# Light atom and spring constant from a gap mode

## Problem

A model chain has titanium atoms alternating with lighter atoms X. X is carbon, nitrogen or oxygen. The chain is half-infinite and ends in a free X atom. Find the mass of X, identify X, and find the spring constant. Carry the data errors through.

The readings below are made for this exercise and rounded as data are. Wavenumbers are $\tilde\nu=\omega/(2\pi c)$.

| Reading | Value | Standard error |
|---|---|---|
| End mode, $\tilde\nu_s$ (cm$^{-1}$) | 434 | 3 |
| End mode, $r=\lvert u_1/u_0\rvert$ | 0.293 | 0.006 |
| End atom driven at $\tilde\nu_d$ = 370 cm$^{-1}$, $q_d=\lvert u_1/u_0\rvert$ | 0.346 | 0.008 |

Here $u_0$ and $u_1$ are the displacements of the first two X atoms. They have opposite signs in both experiments. The errors are independent, and $\tilde\nu_d$ is taken as free of error. The titanium mass is $M$ = 47.867 amu, also taken as free of error.

## Model

- Motion is along the chain, harmonic and undamped.
- Equal springs $K$ join nearest neighbours, including the end pair.
- Cell $n=0,1,2,\dots$ has length $a$ and holds X (mass $m<M$, displacement $u_n$), then Ti (mass $M$, displacement $v_n$).

For frequency $\omega$,

$$m\omega^2u_n=K(2u_n-v_n-v_{n-1}),\quad n\ge1,$$
$$M\omega^2v_n=K(2v_n-u_n-u_{n+1}),\quad n\ge0,$$
$$m\omega^2u_0=K(u_0-v_0).$$

Multiplying $K$, $m$ and $M$ by a common factor changes nothing in these equations. Frequencies and amplitude ratios therefore cannot fix $K$ without a known mass. Here $M$ sets the scale.

## Complex band

Insert $u_n=U\lambda^n$, $v_n=V\lambda^n$ in the two bulk equations and divide by $K$:

$$\left(2-\frac{m\omega^2}{K}\right)U=(1+\lambda^{-1})V,\qquad \left(2-\frac{M\omega^2}{K}\right)V=(1+\lambda)U.$$

A nonzero solution requires

$$\left(2-\frac{m\omega^2}{K}\right)\left(2-\frac{M\omega^2}{K}\right)=2+\lambda+\lambda^{-1}.$$

For real $k$, $\lambda=e^{ika}$ and the right side is $4\cos^2(ka/2)\ge0$. The left side is negative for

$$\frac{2}{M}K<\omega^2<\frac{2}{m}K,$$

which is the gap. There $k=\pi/a+i\kappa$ with $\kappa>0$, so $\lambda=-q$ with $q=e^{-\kappa a}$. The right side becomes $-4\sinh^2(\kappa a/2)$, and

$$\cosh^2\frac{\kappa a}{2}=\frac{\omega^2}{4}\left[\frac{2(m+M)}{K}-\frac{mM\omega^2}{K^2}\right].$$

Define $\omega_s^2=K(1/m+1/M)$ and $x=\omega^2/\omega_s^2$. Since $\cosh^2(\kappa a/2)=(1+q)^2/(4q)$,

$$\frac{(1+q)^2}{4q}=\frac{(m+M)^2}{mM}\,\frac{x(2-x)}{4}.$$

The right side is largest at $x=1$. There $q=m/M$, that is, $e^{\kappa a}=M/m$. This is the fastest decay in the gap. The point $\omega_s^2$ is the mean of the two squared gap edges.

## Free end

A bound gap mode consists of the decaying solution, $|\lambda|<1$. The end equation, divided by $K$, reads

$$\left(1-\frac{m\omega^2}{K}\right)U=V.$$

1. Subtract it from the bulk equation for X: $U=V/\lambda$, so $V=\lambda U$.
2. The end equation becomes $m\omega^2=K(1-\lambda)$.
3. The Ti equation becomes $M\omega^2\lambda=-K(1-\lambda)$.
4. Divide step 3 by step 2: $\lambda=-m/M$.
5. Step 2 then gives $\omega^2=K(1/m+1/M)=\omega_s^2$.

So a light end binds one gap mode, at the point of fastest decay. With a heavy end the masses swap roles, $\lambda=-M/m$ grows into the chain, and no gap mode is bound.

The motion is simple: $v_n=u_{n+1}$, so the spring between cells is never stretched. Each cell vibrates as a free X–Ti pair.

## Inversion

The mode gives $r=m/M$ and $\omega_s=2\pi c\tilde\nu_s$. Hence

$$m=rM,\qquad K=\omega_s^2\frac{mM}{m+M}=(2\pi c\tilde\nu_s)^2M\frac{r}{1+r}.$$

The values are $m$ = 14.03 amu and $K$ = 120.4 N/m.

## Errors

To first order,

$$\frac{\delta m}{m}=\frac{\delta r}{r},\qquad
\frac{\delta K}{K}=2\frac{\delta\tilde\nu_s}{\tilde\nu_s}+\frac{\delta r}{r(1+r)}.$$

Independent errors add in quadrature:

$$\sigma_m=M\sigma_r,\qquad
\frac{\sigma_K}{K}=\sqrt{\left(\frac{2\sigma_\nu}{\tilde\nu_s}\right)^2+\left(\frac{\sigma_r}{r(1+r)}\right)^2}.$$

- In $\sigma_K/K$, the frequency contributes 1.4 % and the ratio 1.6 %.
- Result: $m$ = 14.03 ± 0.29 amu.
- Result: $K$ = 120.4 ± 2.5 N/m.

Compare $m$ with the candidate masses:

| Candidate | Mass (amu) | $(m-m_{\rm cand})/\sigma_m$ |
|---|---|---|
| C | 12.011 | 7.0 |
| N | 14.007 | 0.1 |
| O | 15.999 | -6.9 |

Nitrogen lies within one standard error; carbon and oxygen lie more than five away. **X is nitrogen.**

**Correlation.** $K$ and $m$ both contain $r$, so their errors are not independent. Take the upper gap edge, $\omega_+^2=\frac{2}{m}K$. In terms of the readings,

$$\tilde\nu_+=\tilde\nu_s\sqrt{\frac{2}{1+r}},\qquad
\frac{\delta\tilde\nu_+}{\tilde\nu_+}=\frac{\delta\tilde\nu_s}{\tilde\nu_s}-\frac{\delta r}{2(1+r)}.$$

This gives 540 ± 3.9 cm$^{-1}$. Treating $\sigma_K$ and $\sigma_m$ as independent would give the larger error 7.9 cm$^{-1}$. Derived quantities should be traced back to the readings.

## Check with the driven chain

The lower edge is $\tilde\nu_-=\tilde\nu_s\sqrt{2r/(1+r)}$ = 292 cm$^{-1}$, so $\tilde\nu_d$ lies in the gap. The drive prescribes $u_0$ and replaces the end equation. The bounded response is the decaying wave, with $u_1/u_0=-q$.

With $x=(\tilde\nu_d/\tilde\nu_s)^2$, set

$$s=\cosh\kappa a=\frac{(1+r)^2}{2r}x(2-x)-1,\qquad q=s-\sqrt{s^2-1}.$$

Differentiating the logarithm of the band equation gives

$$\delta q=\frac{q(1+q)}{1-q}\left[\frac{1-r}{r(1+r)}\,\delta r+\frac{4(1-x)}{2-x}\,\frac{\delta\tilde\nu_s}{\tilde\nu_s}\right].$$

The prediction is $q$ = 0.340 ± 0.009, against the reading 0.346 ± 0.008. They differ by less than their combined standard error, 0.012. The third reading, not used in the fit, agrees with the model.

At $x=1$ the frequency term vanishes, because $\kappa$ is stationary there. A drive at $\tilde\nu_s$ would return $q=r$, with no first-order error from $\tilde\nu_s$.

The amplitude ratio has its minimum at the end mode and rises towards both gap edges, and the driven reading lies close to the curve. The curve is $q$ from the band equation over the inner part of the gap, with $r$ = 0.293 and $\tilde\nu_s$ = 434 cm$^{-1}$ held fixed. The end-mode point lies on it by construction; the driven point is the independent test.

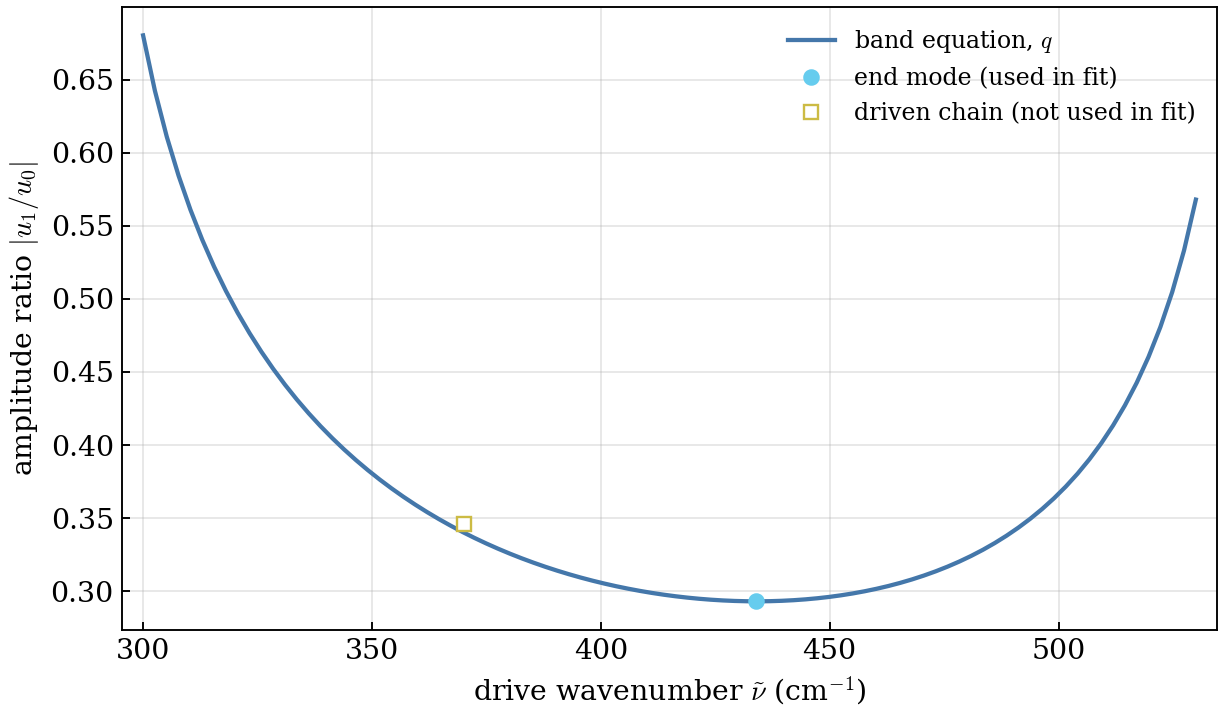

